# Series resonance of a symmetric discharge in N₂ at 1 Pa and 100 MHz

## Problem

Two parallel plates of area $A$ = 500 cm² face each other across a gap $l$ = 50 mm. The gap holds N₂ at $p$ = 1 Pa and $T$ = 300 K. A source at $f$ = 100 MHz drives a total current density of amplitude $J$ = 200 A/m² through the gap.

The discharge is a model system with three assumed parameters:

- electron density in the bulk, $n$ = 2 × 10¹⁵ m⁻³;
- combined thickness of the two sheaths, $s_{tot}$ = 3.2 mm;
- rate coefficient for momentum transfer from electrons to the gas, $k_m$ = 10⁻¹³ m³/s.

Find (a) the elements of the equivalent circuit, (b) the series resonance frequency, (c) the impedance and the source voltage at 100 MHz, and (d) the Ohmic power per electrode area.

**Premises.** Fields and currents point along $x$ and are uniform over $A$, and the field is electrostatic. The ions are at rest with uniform density $n$ across the whole gap. Cold electrons of the same density fill a slab between the sheaths, and the sheaths hold no electrons. No particles cross the sheaths. Electrons lose momentum at a constant rate $\nu_m$.

**Conventions.** Plate a lies at $x=0$ and plate b at $x=l$. The charge $e$ is positive, $m$ is the electron mass, and $J$ counts positive along $+x$. The voltage is $V=\int_0^l E\,dx$. Phasors carry the factor $e^{i\omega t}$, amplitudes are peak values, and a positive reactance is inductive. In phasor relations $J$ is the complex amplitude; its phase is set to zero where numbers are inserted.

## Solution, as comments on the lines of the result

### "The bulk has a fixed length $d$"

Inside the slab the charges of ions and electrons cancel, so Gauss's law gives $\partial E/\partial x=0$. The bulk field $E_p(t)$ is therefore uniform, and all electrons share one velocity $u(t)$. The slab moves as a rigid body. If $s_a$ and $s_b$ are the two sheath thicknesses, then

$$\frac{ds_a}{dt}=u,\qquad \frac{ds_b}{dt}=-u,\qquad s_a+s_b=s_{tot}.$$

One sheath gains what the other loses, and the bulk length is

$d=l-s_{tot}$ = 50 mm − 3.2 mm = 46.8 mm.

### "The sheaths are one capacitor $C_s=\varepsilon_0A/s_{tot}$"

A single sheath is not a linear capacitor. In sheath a the bare ions give $\partial E/\partial x=en/\varepsilon_0$, and the field joins $E_p$ at the slab edge. Integration over each sheath yields

$$V_a=E_ps_a-\frac{en}{2\varepsilon_0}s_a^2,\qquad V_b=E_ps_b+\frac{en}{2\varepsilon_0}s_b^2.$$

Both contain squares of oscillating quantities. In the sum, $s_b^2-s_a^2=(s_b-s_a)\,s_{tot}$, so that

$$V_a+V_b=s_{tot}\left[E_p+\frac{en}{2\varepsilon_0}(s_b-s_a)\right].$$

The time derivative of the bracket is $\dot E_p-enu/\varepsilon_0$. The total current density in the bulk is $J=\varepsilon_0\dot E_p-enu$, the sum of displacement and electron current. Hence

$$\frac{d(V_a+V_b)}{dt}=\frac{s_{tot}}{\varepsilon_0}J .$$

This is the law of a linear capacitor that carries the current $JA$:

$C_s=\varepsilon_0A/s_{tot}$ = 138 pF.

The derivation needs a constant $s_{tot}$, but no small amplitude of the edge motion. It does need both sheaths to stay open, which is checked below.

### "The bulk is $L_p$ in series with $R_p$"

The electrons obey $m\dot u=-eE_p-m\nu_mu$. For phasors this gives $u=-eE_p/[m(\nu_m+i\omega)]$, and the electron current density $J_c=-enu$ satisfies

$$E_p=\frac{m}{ne^2}(\nu_m+i\omega)\,J_c .$$

Multiplication by $d$ turns the field into the bulk voltage, and $J_cA$ is the electron current. Their ratio is $R_p+i\omega L_p$ with

$$L_p=\frac{md}{ne^2A},\qquad R_p=\nu_mL_p .$$

The unit of $L_p$ is kg·m/(m⁻³·C²·m²) = kg·m²/C² = H.

The gas density is $p/(k_BT)$ = 2.41 × 10²⁰ m⁻³, so $\nu_m=k_m\,p/(k_BT)$ = 2.41 × 10⁷ s⁻¹. With $\omega=2\pi f$ = 6.28 × 10⁸ s⁻¹, the elements are

- $L_p$ = 16.6 nH, with reactance $\omega L_p$ = 10.4 Ω;
- $R_p$ = 0.401 Ω.

### "For $\omega\ll\omega_{pe}$"

This condition does not belong to the values of $L_p$ and $R_p$, which describe the electron current at any $\omega$. It concerns a third element. The displacement current $i\omega\varepsilon_0E_pA$ flows beside the electron current and forms a parallel capacitor

$C_0=\varepsilon_0A/d$ = 9.46 pF.

With $\omega_{pe}^2=ne^2/(\varepsilon_0m)$, the two currents add up to

$$J=J_c\left(1-\frac{\omega^2}{\omega_{pe}^2}+\frac{i\nu_m\omega}{\omega_{pe}^2}\right).$$

The minus sign shows that the displacement current opposes the inductive electron current. The shorthands

$$x=\frac{\omega^2}{\omega_{pe}^2},\qquad g=\frac{\nu_m^2}{\omega_{pe}^2},\qquad D=(1-x)^2+gx$$

make the relation of the amplitudes $|J_c|=|J|/\sqrt D$. The electron current is nearly the total current when $x\ll1$ and $\sqrt{gx}\ll1$.

Here $\omega_{pe}$ = 2.52 × 10⁹ s⁻¹, $x$ = 0.0620, $g$ = 9.16 × 10⁻⁵ and $D$ = 0.880. The electron current density has the amplitude 213 A/m², which exceeds the total of 200 A/m².

The slab edge moves with the amplitude $|J_c|/(en\omega)$ = 1.06 mm. This is less than the mean thickness $s_{tot}/2$ = 1.60 mm of one sheath, so both sheaths stay open.

### "The reactance vanishes at $\omega_0=\omega_{pe}\sqrt{s_{tot}/(s_{tot}+d)}$"

The series circuit of $L_p$, $R_p$ and $C_s$ does not give this line. Its reactance vanishes at $\omega^2=1/(L_pC_s)=\omega_{pe}^2s_{tot}/d$. The sum $s_{tot}+d$ under the root comes from $C_0$. Without collisions, the bulk and the sheaths together have the impedance

$$Z=\frac{1}{i\omega\varepsilon_0A}\left[\frac{d}{1-\omega_{pe}^2/\omega^2}+s_{tot}\right].$$

The bracket vanishes when $d+s_{tot}=s_{tot}\,\omega_{pe}^2/\omega^2$, which is the quoted line. With $s_{tot}+d=l$ the two frequencies are

- with $C_0$: $f_0=(\omega_{pe}/2\pi)\sqrt{s_{tot}/l}$ = 101.6 MHz;
- without $C_0$: $(\omega_{pe}/2\pi)\sqrt{s_{tot}/d}$ = 105.0 MHz.

Their ratio is $\sqrt{l/d}$. It tends to 1 for $s_{tot}\ll d$, which is the same condition as $\omega_0\ll\omega_{pe}$.

### "When $\nu_m\ll\omega$"

Collisions shift the zero of the reactance, and the shift can be found in closed form. The complete bulk impedance is

$$Z_p=\frac{R_p+i\omega L_p}{1-x+i\sqrt{gx}} .$$

Its real part is $R_p/D$ and its imaginary part is $\omega L_p(1-x-g)/D$. Subtraction of $1/(\omega C_s)$ gives, with $r=s_{tot}/l$, the total reactance

$$X=\frac{l}{\omega\varepsilon_0A}\;\frac{(1-x)(x-r)-gx}{D}.$$

Its zeros obey $x^2-(1+r-g)x+r=0$. For $\nu_m\to0$ one root tends to $r$, the series resonance, and the other to 1. At the series resonance $\omega_1$ with collisions,

$$\frac{\omega_0^2}{\omega_1^2}=1-\frac{\nu_m^2}{\omega_{pe}^2-\omega_1^2}.$$

The quoted line therefore requires $\nu_m^2\ll\omega_{pe}^2-\omega_1^2$. For $d\ge s_{tot}$ the condition $\nu_m\ll\omega_0$ is sufficient, because $\omega_{pe}^2-\omega_0^2=\omega_0^2\,d/s_{tot}$. In the present model $\nu_m/\omega$ = 0.0384, and collisions raise the resonance frequency by 5.0 kHz.

The ratio $\nu_m/\omega$ has a second role: it limits the voltage gain. At $\omega_0$ and to leading order in $\nu_m$, the sheath voltage exceeds the source voltage by the factor

$$\frac{1/(\omega_0C_s)}{R_p/D}\to\frac{\omega_0}{\nu_m}\,\frac{d}{l},$$

which is 24.7 here.

### "Close to resonance"

The drive at 100 MHz lies below $f_0$, so the discharge is slightly capacitive. The formulas above give

- resistance $R=R_p/D$ = 0.456 Ω;
- reactance $X$ = −0.380 Ω;
- modulus $|Z|=\sqrt{R^2+X^2}$ = 0.594 Ω.

The reactance is the small difference between a bulk term of 11.12 Ω and a sheath term of 11.50 Ω. A modest error in either term is therefore magnified. Without $C_0$ the reactance would come out as $\omega L_p-1/(\omega C_s)$ = −1.07 Ω, which is 2.81 times the value with $C_0$.

The reactance with $C_0$ is compared with that without $C_0$ as the drive frequency varies, at fixed $n$ = 2 × 10¹⁵ m⁻³, $s_{tot}$ = 3.2 mm, $l$ = 50 mm, $A$ = 500 cm² and $\nu_m$ = 2.41 × 10⁷ s⁻¹. The curve with $C_0$ lies higher throughout the plotted range and crosses zero at 101.6 MHz instead of 105.0 MHz. At the drive frequency of the problem both reactances are still negative, but the one with $C_0$ is much closer to zero.

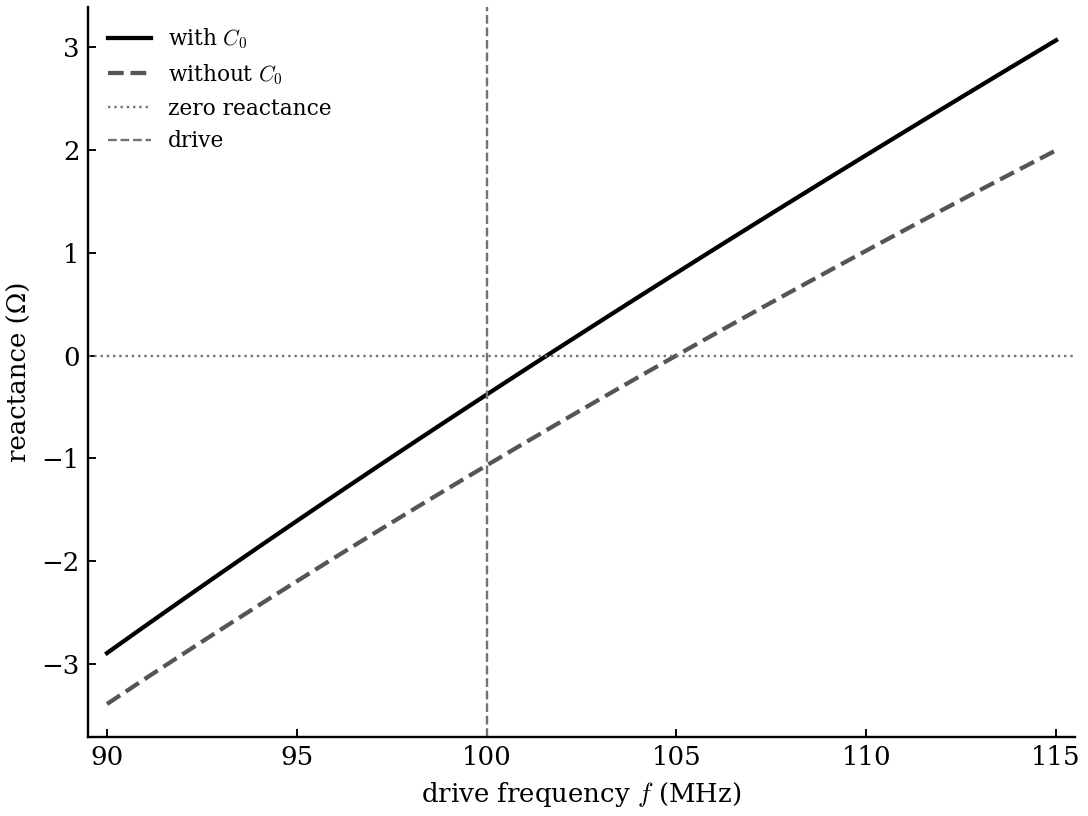

The current amplitude is $JA$ = 10.0 A. The voltage amplitudes follow from Ω·A = V:

| Part of the circuit | Amplitude (V) |
|---|---|
| both sheaths together, $JA/(\omega C_s)$ | 115 |
| bulk, $JA\,\lvert Z_p\rvert$ | 111 |
| source, $JA\,\lvert Z\rvert$ | 5.94 |

The first two do not add up to the third, since the sheath and bulk voltages are nearly opposite in phase.

### "Ohmic power per area is $m\nu_md\,J^2/(2ne^2)$"

The factor 1/2 belongs to peak amplitudes. The symbol $J$ in this line stands for the electron current density, because the displacement current is a quarter period out of phase with $E_p$ and takes up no mean power. The mean power per area is thus

$$P=\frac d2\,\mathrm{Re}(J_cE_p^*)=\frac{m\nu_md}{2ne^2}\,|J_c|^2=\frac{m\nu_md}{2ne^2}\,\frac{|J|^2}{D}.$$

The unit is kg·s⁻¹·m·(A/m²)²/(m⁻³·C²) = kg/s³ = W/m².

With the total current density in place of $J_c$, the line would give 401 W/m². The factor $1/D$ raises this to

$P$ = 456 W/m².

Over the electrode area this makes 22.8 W, which equals $\tfrac12(JA)^2R$. The sheaths add nothing, as their impedance is purely imaginary in this model.

## Answers

(a) $L_p$ = 16.6 nH and $R_p$ = 0.401 Ω in series, bridged by $C_0$ = 9.46 pF, and the whole in series with $C_s$ = 138 pF.

(b) $f_0$ = 101.6 MHz.

(c) $Z$ has the resistance 0.456 Ω and the reactance −0.380 Ω; the source voltage has the amplitude 5.94 V.

(d) $P$ = 456 W/m².